# Maximum sideways deflection of atomic flux in a tin grain

In a grain whose diffusivity depends on direction, atoms need not drift along the force that drives them. Let $D_c$ be the diffusivity along the $c$ axis and $D_a$ the diffusivity perpendicular to it. The greatest angle $\delta_m$ between force and flux obeys

$$\sin\delta_m=\frac{|D_c-D_a|}{D_c+D_a},$$

and it is reached when the force is tilted from the $c$ axis by the angle $\theta_m$ with $\tan\theta_m=\sqrt{D_c/D_a}$. The derivation below starts from the linear drift law and the symmetry of the grain.

## Premises and conventions

1. **One grain.** The model tin grain is a single crystal with a fourfold rotation axis, called the $c$ axis. Temperature and driving force are treated as uniform over the region considered, apart from any small gradient that itself supplies the force.
2. **Linear drift.** The atomic flux, measured relative to the lattice, is
$$\mathbf J=\frac{n}{k_BT}\,\mathbf D\,\mathbf F ,$$
where $n$ is the number of atoms per volume, $\mathbf F$ is the total driving force per atom and $\mathbf D$ is $k_BT$ times the mobility tensor.
3. **Symmetric, positive tensor.** $\mathbf D$ is symmetric, as Onsager's reciprocity gives without a magnetic field, and its principal values are positive.
4. **Angles.** $\theta$ is the angle from the $c$ axis to $\mathbf F$, and $\beta$ is the angle from the $c$ axis to $\mathbf J$. The deflection is $\delta=|\theta-\beta|$.

Tracer diffusivities may be used in place of $D_a$ and $D_c$ if the same correlation factor $f$ applies along both axes. Then $D_a^{*}=fD_a$ and $D_c^{*}=fD_c$, and $f$ cancels from every ratio below.

### What the force contains

For electromigration with a scalar effective charge number $Z^*$ and a scalar resistivity $\rho$, the force is $\mathbf F=Z^*e\rho\,\mathbf j$, where $e>0$ and $\mathbf j$ is the conventional current density. It lies along the line of the current, and for $Z^*<0$ it points with the electron flow.

For thermomigration with a scalar heat of transport $Q^*$, the force is $\mathbf F=-(Q^*/T)\nabla T$. It lies along the line of the temperature gradient.

If both act, $\mathbf F$ is their vector sum. The angle $\theta$ then belongs to this sum, and the derivation is unchanged.

## Step 1: the form of the diffusion tensor

Put the $z$ axis along $c$. A quarter turn about $c$ is described by

$$\mathbf R=\begin{pmatrix}0&-1&0\\1&0&0\\0&0&1\end{pmatrix}.$$

Since the turn maps the crystal onto itself, it must leave the tensor unchanged: $\mathbf R\mathbf D\mathbf R^{T}=\mathbf D$. For a general symmetric $\mathbf D$, multiplication gives

$$\mathbf R\mathbf D\mathbf R^{T}=\begin{pmatrix}D_{22}&-D_{12}&-D_{23}\\-D_{12}&D_{11}&D_{13}\\-D_{23}&D_{13}&D_{33}\end{pmatrix}.$$

Compare this with $\mathbf D$ entry by entry:

- The first diagonal entry gives $D_{11}=D_{22}$.
- The entry in row 1, column 2 gives $D_{12}=-D_{12}$, so $D_{12}=0$.
- The last column gives $D_{13}=-D_{23}$ and $D_{23}=D_{13}$. Together they require $D_{13}=D_{23}=0$.

With $D_{11}=D_{22}=D_a$ and $D_{33}=D_c$, the tensor is

$$\mathbf D=\begin{pmatrix}D_a&0&0\\0&D_a&0\\0&0&D_c\end{pmatrix}.$$

The two directions perpendicular to $c$ are equivalent, so the $x$ axis can be turned until $\mathbf F$ lies in the $xz$ plane. Reversing the $z$ axis also leaves $\mathbf D$ unchanged, so $\theta$ can be taken between $0$ and $\pi/2$. These choices cover every direction of the force.

## Step 2: the direction of the flux

Write $F=|\mathbf F|$ and $K=nF/(k_BT)$. The force and flux are

$$\mathbf F=F\begin{pmatrix}\sin\theta\\0\\\cos\theta\end{pmatrix},\qquad
\mathbf J=K\begin{pmatrix}D_a\sin\theta\\0\\D_c\cos\theta\end{pmatrix}.$$

The flux stays in the plane of the force and the $c$ axis. For $0<\theta<\pi/2$ both of its nonzero components are positive, so $0<\beta<\pi/2$. Their ratio gives

$$\tan\beta=\frac{D_a}{D_c}\tan\theta .$$

If $D_a>D_c$, then $\beta>\theta$ and the flux turns away from the $c$ axis. If $D_c>D_a$, it turns toward the $c$ axis. In both cases it turns toward the direction of faster diffusion.

At $\theta=0$ and at $\theta=\pi/2$ one component of the flux vanishes together with the same component of the force. Force and flux are then parallel, and $\delta=0$.

## Step 3: the deflection at any tilt

Let $t=\tan\theta$, with $0<t<\infty$. The tangent rule for a difference of angles gives

$$\tan(\theta-\beta)=\frac{\tan\theta-\tan\beta}{1+\tan\theta\tan\beta}
=\frac{t-(D_a/D_c)\,t}{1+(D_a/D_c)\,t^2}.$$

Multiply numerator and denominator by $D_c$:

$$\tan(\theta-\beta)=\frac{(D_c-D_a)\,t}{D_c+D_a t^2}.$$

Both angles lie between $0$ and $\pi/2$, so their difference lies between $-\pi/2$ and $\pi/2$. The denominator is positive. Taking absolute values therefore gives

$$\tan\delta=\frac{|D_c-D_a|\,t}{D_c+D_a t^2}
=\frac{|D_c-D_a|}{D_c/t+D_a t}.$$

## Step 4: the greatest deflection

For $0\le\delta<\pi/2$ the tangent rises with its angle, so the greatest $\delta$ belongs to the greatest $\tan\delta$. The numerator in the last expression does not depend on $t$. It remains to find the smallest value of the denominator.

Completing a square gives

$$\frac{D_c}{t}+D_a t
=2\sqrt{D_aD_c}+\left(\sqrt{\frac{D_c}{t}}-\sqrt{D_a t}\right)^2
\ge 2\sqrt{D_aD_c}.$$

Equality requires $D_c/t=D_at$, hence $t^2=D_c/D_a$. For $D_a\ne D_c$ there is thus one maximum in the interval, at

$$\tan\theta_m=\sqrt{\frac{D_c}{D_a}},\qquad
\tan\delta_m=\frac{|D_c-D_a|}{2\sqrt{D_aD_c}}.$$

For $D_a=D_c$ the deflection is zero at every tilt.

To obtain the sine, first form

$$1+\tan^2\delta_m
=\frac{4D_aD_c+(D_c-D_a)^2}{4D_aD_c}
=\frac{(D_c+D_a)^2}{4D_aD_c}.$$

Since $\delta_m$ lies between $0$ and $\pi/2$,

$$\sin\delta_m=\frac{\tan\delta_m}{\sqrt{1+\tan^2\delta_m}}
=\frac{|D_c-D_a|}{2\sqrt{D_aD_c}}\cdot\frac{2\sqrt{D_aD_c}}{D_c+D_a},$$

and therefore

$$\boxed{\;\sin\delta_m=\frac{|D_c-D_a|}{D_c+D_a}\;}$$

The flux direction at this tilt follows from Step 2:

$$\tan\beta_m=\frac{D_a}{D_c}\sqrt{\frac{D_c}{D_a}}=\sqrt{\frac{D_a}{D_c}}=\frac{1}{\tan\theta_m}.$$

Hence $\theta_m+\beta_m=\pi/2$. At greatest deflection, force and flux lie symmetrically about the line at $\pi/4$ from the $c$ axis.

## Step 5: deflection angle and sideways flux

The deflection angle and the sideways part of the flux are different quantities, and they peak at different tilts. Resolve $\mathbf J$ along the force and along the perpendicular unit vector $\mathbf e_\perp=(\cos\theta,0,-\sin\theta)$, which points away from the $c$ axis:

$$J_\parallel=K\left(D_a\sin^2\theta+D_c\cos^2\theta\right),\qquad
J_\perp=K\,(D_a-D_c)\sin\theta\cos\theta .$$

With double angles these become

$$J_\parallel=K\left[\frac{D_c+D_a}{2}+\frac{D_c-D_a}{2}\cos2\theta\right],\qquad
J_\perp=-K\,\frac{D_c-D_a}{2}\sin2\theta .$$

At fixed force magnitude, $|J_\perp|$ is greatest at $\theta=\pi/4$. There $J_\parallel=K(D_c+D_a)/2$, so the deflection obeys

$$\tan\delta(\pi/4)=\frac{|D_c-D_a|}{D_c+D_a}=\sin\delta_m .$$

For unequal diffusivities this angle is smaller than $\delta_m$, because $\theta_m\ne\pi/4$ and the maximum found in Step 4 is the sole one.

The double-angle form also gives the boxed result by geometry. As $\theta$ varies, the point $(J_\parallel,J_\perp)$ moves on a circle:

$$\left(J_\parallel-K\frac{D_c+D_a}{2}\right)^2+J_\perp^2
=\left(K\frac{D_c-D_a}{2}\right)^2 .$$

The line from the origin to this point makes the angle $\delta$ with the $J_\parallel$ axis. The angle is greatest when the line is tangent to the circle. The radius to the point of contact is then perpendicular to the line, so $\sin\delta_m$ equals the radius divided by the distance from the origin to the centre. This ratio is $|D_c-D_a|/(D_c+D_a)$.

## Step 6: dependence on temperature in an Arrhenius model

Assume that both diffusivities have the same prefactor $D_0$ and temperature-independent activation enthalpies $H_a$ and $H_c$ per atom:

$$D_a=D_0e^{-H_a/k_BT},\qquad D_c=D_0e^{-H_c/k_BT}.$$

Define $u=(H_c-H_a)/(2k_BT)$. Division by $\sqrt{D_aD_c}$ turns $D_a$ into $e^{u}$ and $D_c$ into $e^{-u}$. The result becomes

$$\sin\delta_m=\frac{|e^{-u}-e^{u}|}{e^{-u}+e^{u}}=\tanh|u|,
\qquad \tan\theta_m=e^{-u}.$$

The prefactor cancels. For $H_a\ne H_c$, heating reduces $|u|$, so the greatest deflection in this model falls as the temperature rises.

## Numerical illustration: self-diffusion at 100 °C

Take a model tin grain at 100 °C, which is 373.15 K. Its parameters are assumed: a common prefactor $D_0$ of 10 cm²/s, an activation enthalpy $H_a$ of 1.10 eV and an activation enthalpy $H_c$ of 1.13 eV. The results belong to this model grain.

The Arrhenius expressions give

- $D_a$ = 1.39 × 10⁻¹⁴ cm²/s,
- $D_c$ = 5.47 × 10⁻¹⁵ cm²/s,
- $D_a/D_c$ = 2.54.

The boxed result gives $\sin\delta_m$ = 0.435, hence $\delta_m$ = 25.8°. The force must be tilted from the $c$ axis by $\theta_m$ = 32.1°, and the flux is then tilted by $\beta_m$ = 57.9°. Since $D_a>D_c$, the flux turns away from the $c$ axis.

How closely must the force be set to $\theta_m$ for the deflection to stay near its greatest value? The plot shows $\delta$ against $\theta$ for the model grain at 100 °C, with $\theta_m$ and $\delta_m$ marked. The maximum is broad: at a tilt of 45° the deflection is still 23.5°, while it falls to zero when the force lies along the $c$ axis or perpendicular to it.

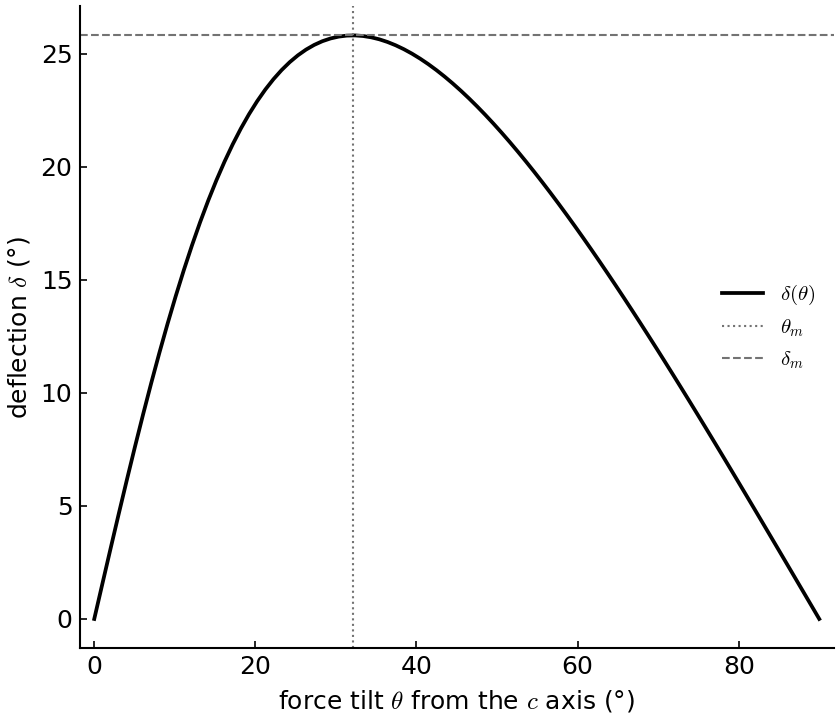

The mean drift velocity $\mathbf J/n$ is parallel to the flux. While the atoms drift a distance $s$ along the force, they therefore drift $s\tan\delta$ sideways. For $s$ = 100 nm the model gives:

| Force tilt $\theta$ (°) | Flux tilt $\beta$ (°) | Deflection $\delta$ (°) | Sideways drift (nm) |
|---:|---:|---:|---:|
| 15 | 34.3 | 19.3 | 34.9 |
| 32.1 | 57.9 | 25.8 | 48.4 |
| 45 | 68.5 | 23.5 | 43.5 |
| 75 | 84.0 | 8.98 | 15.8 |

The second row is the greatest deflection. At that tilt, a drift of 100 nm along the force comes with a sideways drift of 48.4 nm.